\section*{Length window for inductive effects in an on-chip wire}

\subsection*{Premises and the two criteria}

I take a uniform wire of length $D$ with series resistance $r$, series inductance $l$ and shunt capacitance $c$, each per unit length, positive and independent of frequency. There is no shunt conductance. The wire is uncharged and carries no current before $t=0$. At $x=0$ an ideal voltage source applies $V_0 f(t)$, where $f$ rises linearly from 0 to 1 during the time $T$ and then stays at 1. Thus $T$ is the full 0-to-1 rise time. At $x=D$ the wire is open, so the input capacitance of the receiving gate is set to zero.

I count inductance as important when two criteria hold together:
\begin{enumerate}
\item the input ramp is complete before the echo of its beginning returns to the driver;
\item the wave front loses less than one factor of $e$ in amplitude on its way to the far end.
\end{enumerate}
These are conventions for the word ``important''. My task is to turn them into bounds on $D$, and then to show what they imply for the voltage at the far end.

\subsection*{From the circuit laws to the propagation constant}

Kirchhoff's voltage and current laws for a short piece of wire give
\begin{equation}
\frac{\partial v}{\partial x}=-r\,i-l\,\frac{\partial i}{\partial t},
\qquad
\frac{\partial i}{\partial x}=-c\,\frac{\partial v}{\partial t}.
\label{eq:tele}
\end{equation}
I apply the Laplace transform in time, with variable $s$ and $\mathrm{Re}\,s>0$. The initial values are zero, so each time derivative becomes a factor $s$. Differentiating the first equation in $x$ and inserting the second gives
\begin{equation}
\frac{d^2\hat v}{dx^2}=\gamma^2\hat v,
\qquad
\gamma^2=(r+ls)\,cs .
\label{eq:gamma}
\end{equation}
I define the four combinations
\begin{equation}
w=\frac{1}{\sqrt{lc}},\qquad
Z_0=\sqrt{\frac{l}{c}},\qquad
\beta=\frac{r}{2l},\qquad
\alpha=\frac{\beta}{w}=\frac{r}{2Z_0}.
\label{eq:defs}
\end{equation}
Completing the square in \eqref{eq:gamma} then gives
\begin{equation}
\gamma=\frac{1}{w}\sqrt{s(s+2\beta)}
=\frac{1}{w}\sqrt{(s+\beta)^2-\beta^2}.
\label{eq:square}
\end{equation}
For $\mathrm{Re}\,s>0$ both $s$ and $s+2\beta$ have arguments between $-\pi/2$ and $\pi/2$. The argument of their product therefore lies between $-\pi$ and $\pi$, and the principal root has $\mathrm{Re}\,\gamma>0$. This is the root I use.

\subsection*{Front and tail of a travelling wave}

A wave that has travelled a distance $x$ carries the factor $e^{-\gamma x}$. To return to the time domain I set $t_x=x/w$ and $p=s+\beta$, so that $\gamma x=t_x\sqrt{p^2-\beta^2}$. The standard Laplace integral for the modified Bessel function $I_0$, valid for $\mathrm{Re}\,p>\beta$, is
\begin{equation}
\int_{t_x}^{\infty}e^{-pt}\,
I_0\!\left(\beta\sqrt{t^2-t_x^2}\right)dt
=\frac{e^{-t_x\sqrt{p^2-\beta^2}}}{\sqrt{p^2-\beta^2}} .
\label{eq:pair}
\end{equation}
I differentiate both sides with respect to $t_x$ and change the sign. The moving lower limit contributes $e^{-pt_x}$, because $I_0(0)=1$. Under the integral I use $I_0'=I_1$. The result is
\begin{equation}
e^{-t_x\sqrt{p^2-\beta^2}}
=e^{-pt_x}+\beta t_x\int_{t_x}^{\infty}e^{-pt}\,
\frac{I_1\!\left(\beta\sqrt{t^2-t_x^2}\right)}{\sqrt{t^2-t_x^2}}\,dt .
\label{eq:diffpair}
\end{equation}
With $p=s+\beta$ restored, I read off the time function whose transform is $e^{-\gamma x}$:
\begin{equation}
h(x,t)=e^{-\alpha x}\,\delta(t-t_x)
+\beta t_x\,e^{-\beta t}\,
\frac{I_1\!\left(\beta\sqrt{t^2-t_x^2}\right)}{\sqrt{t^2-t_x^2}}\,
\Theta(t-t_x).
\label{eq:h}
\end{equation}
Here $\Theta$ is the unit step, and $\beta t_x=\alpha x$ has been used in the first term.

Equation \eqref{eq:h} supplies both facts that the criteria need. First, nothing arrives before $t=x/w$, so the front moves at the speed $w=1/\sqrt{lc}$ whatever the resistance. Second, an applied voltage jump reaches $x$ as a jump reduced by the factor $e^{-\alpha x}$, with $\alpha=r/(2Z_0)$. The second term of \eqref{eq:h} is positive and adds a gradual rise behind the front.

\subsection*{Echoes and the lower bound}

The open end has zero current, so the transformed version of \eqref{eq:tele} requires $d\hat v/dx=0$ at $x=D$. Together with $\hat v(0)=V_0\hat f$ this fixes the solution of \eqref{eq:gamma}:
\begin{equation}
\hat v(x,s)=V_0\hat f(s)\,
\frac{\cosh\gamma(D-x)}{\cosh\gamma D}.
\label{eq:vx}
\end{equation}
The current delivered by the driver is $-(r+ls)^{-1}\,d\hat v/dx$ at $x=0$. Because $|e^{-2\gamma D}|<1$, I can expand the resulting hyperbolic tangent in a geometric series:
\begin{equation}
\hat i(0,s)=V_0\hat f\,\frac{\gamma}{r+ls}\tanh\gamma D
=V_0\hat f\,\frac{\gamma}{r+ls}
\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-2n\gamma D}\right].
\label{eq:i0}
\end{equation}
The leading 1 gives the current that would flow into an infinitely long wire. The term $n=1$ is the first echo. By \eqref{eq:h}, with $x$ replaced by $2D$, it begins at $t=2D/w$. Criterion 1 is therefore
\begin{equation}
T<\frac{2D}{w}=2D\sqrt{lc}
\quad\Longleftrightarrow\quad
D>\frac{T}{2\sqrt{lc}} .
\label{eq:lower}
\end{equation}

I can attach a sharp meaning to this bound in the lossless case $r=0$. Write $\tau=D/w$ for the one-way flight time. Setting $x=D$ in \eqref{eq:vx} and expanding $1/\cosh\gamma D$ gives
\begin{equation}
\hat v(D,s)=2V_0\hat f\sum_{n=0}^{\infty}(-1)^n e^{-(2n+1)\gamma D}.
\label{eq:far}
\end{equation}
For $r=0$ each exponential is a pure delay, so
\begin{equation}
\frac{v(D,t)}{V_0}=2\left(a_0-a_1+a_2-\dots\right),
\qquad a_n=f\big(t-(2n+1)\tau\big).
\label{eq:lossless}
\end{equation}
The samples $a_n$ do not increase with $n$, and they vanish beyond some $n$. Grouping the sum as $a_0-(a_1-a_2)-(a_3-a_4)-\dots$ shows that it cannot exceed $a_0\le1$. The far-end voltage therefore never exceeds $2V_0$.

Equality needs $a_0=1$, $a_1=a_2$, $a_3=a_4$ and so on. Since $f$ rises strictly during the ramp, two equal samples taken at different times must both be 0 or both be 1. The sequence must then fall from 1 to 0 between neighbouring samples, which are $2\tau$ apart. That is possible if and only if $T\le2\tau$. In the lossless wire, criterion 1 thus guarantees that the open end reaches twice the applied voltage, and this full doubling is lost once $T>2\tau$.

\subsection*{Attenuation and the upper bound}

After one pass the front carries the factor $e^{-\alpha D}$. Criterion 2 asks for $\alpha D<1$. With $\alpha$ from \eqref{eq:defs} this becomes
\begin{equation}
\frac{rD}{2Z_0}<1
\quad\Longleftrightarrow\quad
D<\frac{2}{r}\sqrt{\frac{l}{c}} .
\label{eq:upper}
\end{equation}
In terms of the whole wire, its total resistance $rD$ must be less than $2Z_0$.

The same condition is sufficient for all free modes to oscillate. With the source held at a constant voltage, the natural exponents are the zeros of $\cosh\gamma D$, that is, $\gamma^2=-k_n^2$ with $k_n=(2n+1)\pi/(2D)$ and $n=0,1,2,\dots$. From \eqref{eq:square} I obtain
\begin{equation}
s^2+2\beta s+w^2k_n^2=0,
\qquad
s=-\beta\pm\sqrt{\beta^2-w^2k_n^2}.
\label{eq:modes}
\end{equation}
Mode $n$ oscillates when $wk_n>\beta$, or $k_n>\alpha$. The smallest $k_n$ is $\pi/(2D)$, so every mode oscillates when $\alpha D<\pi/2$. Since $1<\pi/2$, criterion 2 ensures that all modes are oscillatory.

\subsection*{The window and its disappearance}

Joining \eqref{eq:lower} and \eqref{eq:upper} gives the result:
\begin{equation}
\boxed{\;
\frac{T}{2\sqrt{lc}}<D<\frac{2}{r}\sqrt{\frac{l}{c}}
\;}
\label{eq:window}
\end{equation}
A length satisfying both inequalities exists if and only if the left end lies below the right end. Multiplying that condition by the positive quantity $2\sqrt{lc}$ gives
\begin{equation}
T<\frac{4l}{r}.
\label{eq:exist}
\end{equation}
The capacitance cancels. For $T\ge4l/r$ the window is empty. When the window is open, the ratio of its upper to its lower end is $4l/(rT)$, so lowering $r$ at fixed $l$, $c$ and $T$ widens it by moving the upper end alone.

\subsection*{What the window means for the far-end voltage}

I compare with the same wire at $l=0$. Equations \eqref{eq:tele} then reduce to the diffusion equation
\begin{equation}
\frac{\partial v}{\partial t}=\frac{1}{rc}\,\frac{\partial^2v}{\partial x^2}.
\label{eq:diffusion}
\end{equation}
Reflecting the wire about its open end produces a wire of length $2D$ driven identically at both ends. Its initial voltage is zero and its boundary voltages lie between 0 and $V_0$. By the maximum principle for the diffusion equation, $v$ never exceeds $V_0$. A far-end voltage above $V_0$ is therefore an effect of inductance.

Now I restore $l$ and $r$. Until $t=3\tau$ the term $n=0$ of \eqref{eq:far} is the whole response. I put $a=\alpha D=\beta\tau$, convolve $f$ with \eqref{eq:h} at $x=D$, and substitute $t'=\tau\sqrt{1+z^2}$ in the tail integral. At $t=3\tau$, for $T\le2\tau$, this gives
\begin{equation}
\frac{v(D,3\tau)}{V_0}=2e^{-a}
+2a\int_0^{\sqrt8}
\frac{e^{-a\sqrt{1+z^2}}\,I_1(az)}{\sqrt{1+z^2}}\,
\min\!\left[1,\frac{\tau}{T}\left(3-\sqrt{1+z^2}\right)\right]dz .
\label{eq:v3}
\end{equation}
The first term is complete because the ramp has ended by the time $2\tau$ after the front's arrival. The integrand is not negative, so
\begin{equation}
v(D,3\tau)\ge2V_0e^{-a}\qquad(T\le2\tau).
\label{eq:bound}
\end{equation}
Overshoot above $V_0$ is therefore guaranteed when criterion 1 holds and $a<\ln2$. At the upper edge of the window, $a=1$, I evaluate \eqref{eq:v3} for a sudden step, $T\to0$, where the minimum becomes 1. The far end then reaches 1.15 times $V_0$, which is still an overshoot.

\subsection*{Illustration: a copper line at 77 K}

I consider a model copper line at 77 K, 1000 nm wide and 500 nm thick, driven with a rise time of 50 ps. I assume $l=$ 300 nH/m and $c=$ 150 pF/m, and I assume that the current fills the cross-section uniformly. The dimensions, $l$ and $c$ are kept the same at the reference temperature of 300 K.

For the resistivity I assume a temperature-independent part $\rho_0=$ 3 n$\Omega\,$m and a phonon part $\rho_1=$ 17 n$\Omega\,$m at the reference temperature $\theta_1$. I scale the phonon part with the Bloch--Gr\"uneisen law, whose premises are Debye phonons, a spherical Fermi surface and normal electron--phonon scattering:
\begin{equation}
\rho(\theta)=\rho_0+\rho_1\frac{G(\theta)}{G(\theta_1)},
\qquad
G(\theta)=\left(\frac{\theta}{\theta_D}\right)^5
\int_0^{\theta_D/\theta}\frac{y^5\,dy}{4\sinh^2(y/2)} .
\label{eq:bg}
\end{equation}
For $\theta_D$ I insert the compiled Debye temperature of copper, 343 K (Wikipedia). Dividing $\rho$ by the cross-sectional area gives $r$, and \eqref{eq:window} and \eqref{eq:exist} give the following values for the model.

\begin{center}
\begin{tabular}{lcc}
Quantity & 77 K & 300 K\\
\hline
$\rho$ (n$\Omega\,$m) & 4.84 & 20\\
$r$ ($\Omega$/mm) & 9.69 & 40\\
$4l/r$ (ps) & 124 & 30\\
Lower end (mm) & 3.73 & 3.73\\
Upper end (mm) & 9.24 & 2.24
\end{tabular}
\end{center}

At 300 K the rise time exceeds $4l/r$ and the window is empty. At 77 K it is shorter than $4l/r$, and the window extends from 3.73 mm to 9.24 mm. Cooling has opened it through the lower resistance.

The plot below shows both ends of the window against temperature for this model line, with the rise time held at 50 ps and the cross-section, $l$ and $c$ also fixed. The upper end falls as the line warms, while the lower end stays constant. The window is the region between the curves to the left of their crossing, and it closes at a temperature between the two in the table.

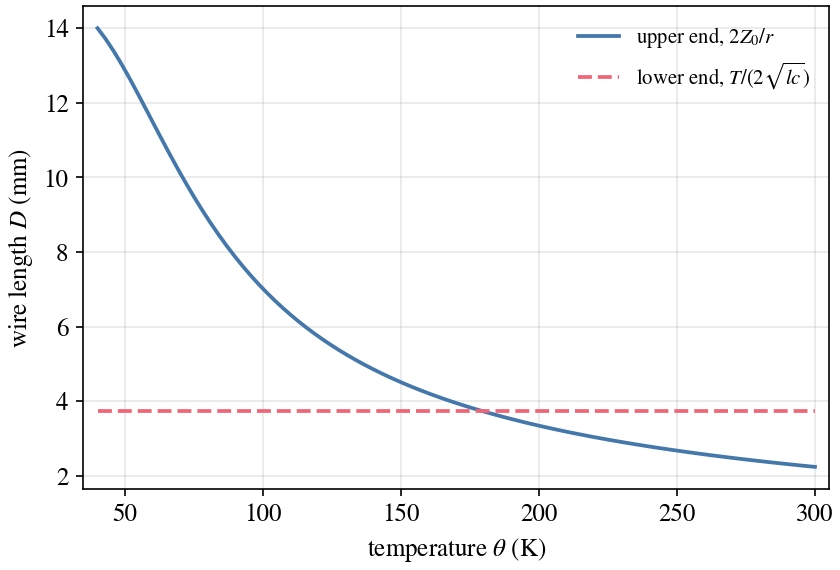

A line of length 5 mm lies inside the cold window. By \eqref{eq:defs} it has $Z_0=$ 44.7 $\Omega$. Its one-way flight time is $\tau=$ 33.5 ps, and its attenuation exponent is $a=$ 0.541. This exponent is below $\ln2$, so \eqref{eq:bound} already guarantees overshoot. Evaluating \eqref{eq:v3} gives $v(D,3\tau)/V_0=$ 1.32. The model line at 77 K therefore drives its open end above the applied voltage, which the same line without inductance cannot do.